# Conductivity of a narrow strip, counted in decades of angle

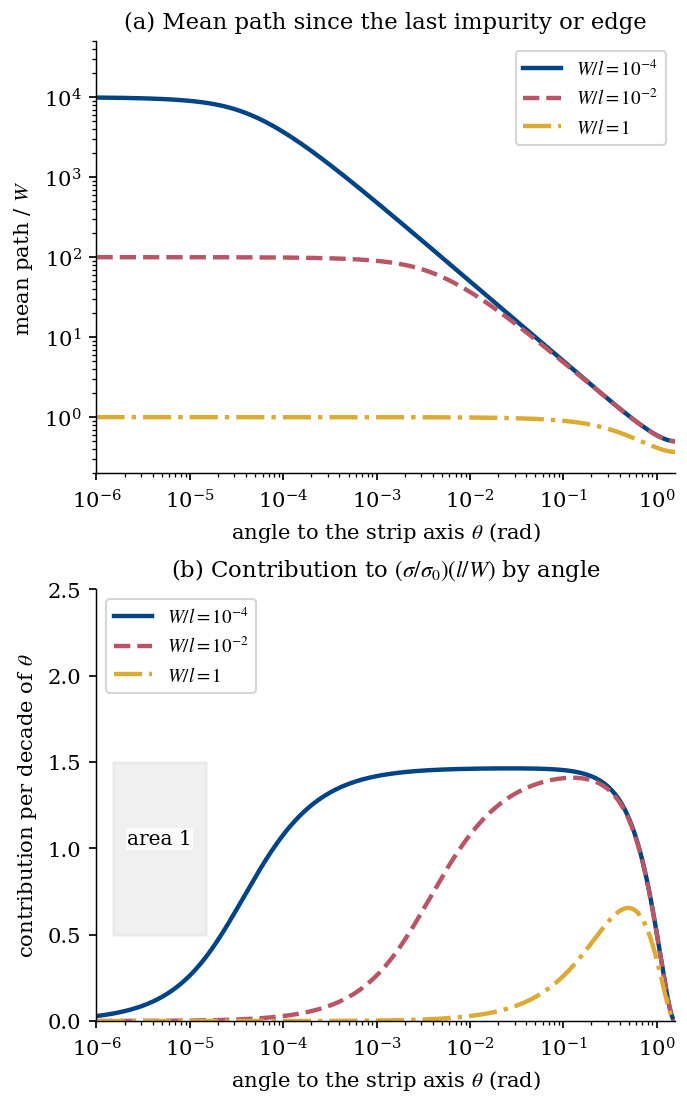

## What is drawn

Two stacked panels share a logarithmic axis: the angle $\theta$ between an electron's velocity and the strip axis, from $10^{-6}$ rad to $\pi/2$. The classical Boltzmann calculation is for a two-dimensional electron gas with isotropic impurity scattering and fully diffuse edges. The strip width is $W$, the bulk mean free path $l$. Curves are solid blue for $W/l=10^{-4}$, dashed red for $10^{-2}$ and dash-dotted yellow for 1.

**Panel (a)**, logarithmic vertically, shows the mean path since the last impurity or edge, in units of $W$. Each curve starts flat at $l/W$. Blue bends down around $10^{-4}$ rad, then falls one decade per decade of angle. Red joins it at a few $10^{-2}$ rad, and both end at about 0.5. Yellow stays near 1 before sagging to just under 0.4.

**Panel (b)**, linear vertically, shows the contribution per decade of $\theta$ to $(\sigma/\sigma_0)(l/W)$, where $\sigma_0$ is the bulk conductivity. Blue climbs to a long plateau near 1.46, then drops to zero at $\pi/2$. It crosses half the plateau height near $4\times10^{-5}$ and 0.8 rad. Red is a broad hump, 1.4 high, with half-height points near $4\times10^{-3}$ and 0.8 rad. Yellow is a small hump peaking near 0.5 rad. A grey rectangle, one decade wide and one unit high, marks area 1.

## Reading off the conductivity

The area under a curve is $(\sigma/\sigma_0)(l/W)$. Treat blue as a box between its half-height points: 4.3 decades times 1.46 gives 6.3, so $\sigma/\sigma_0\approx6.3\times10^{-4}$. The same count works for red.

The plateau exists because grazing electrons are rare in proportion to $\theta$, while their paths grow as $1/\theta$. Narrowing the strip tenfold moves only the left flank, by one decade, adding about 1.46. For $W/l=10^{-6}$, not drawn, the area is therefore about 9.2 and $\sigma/\sigma_0\approx9.2\times10^{-6}$, provided that motion stays classical and edges stay diffuse down to $\theta\sim W/l$.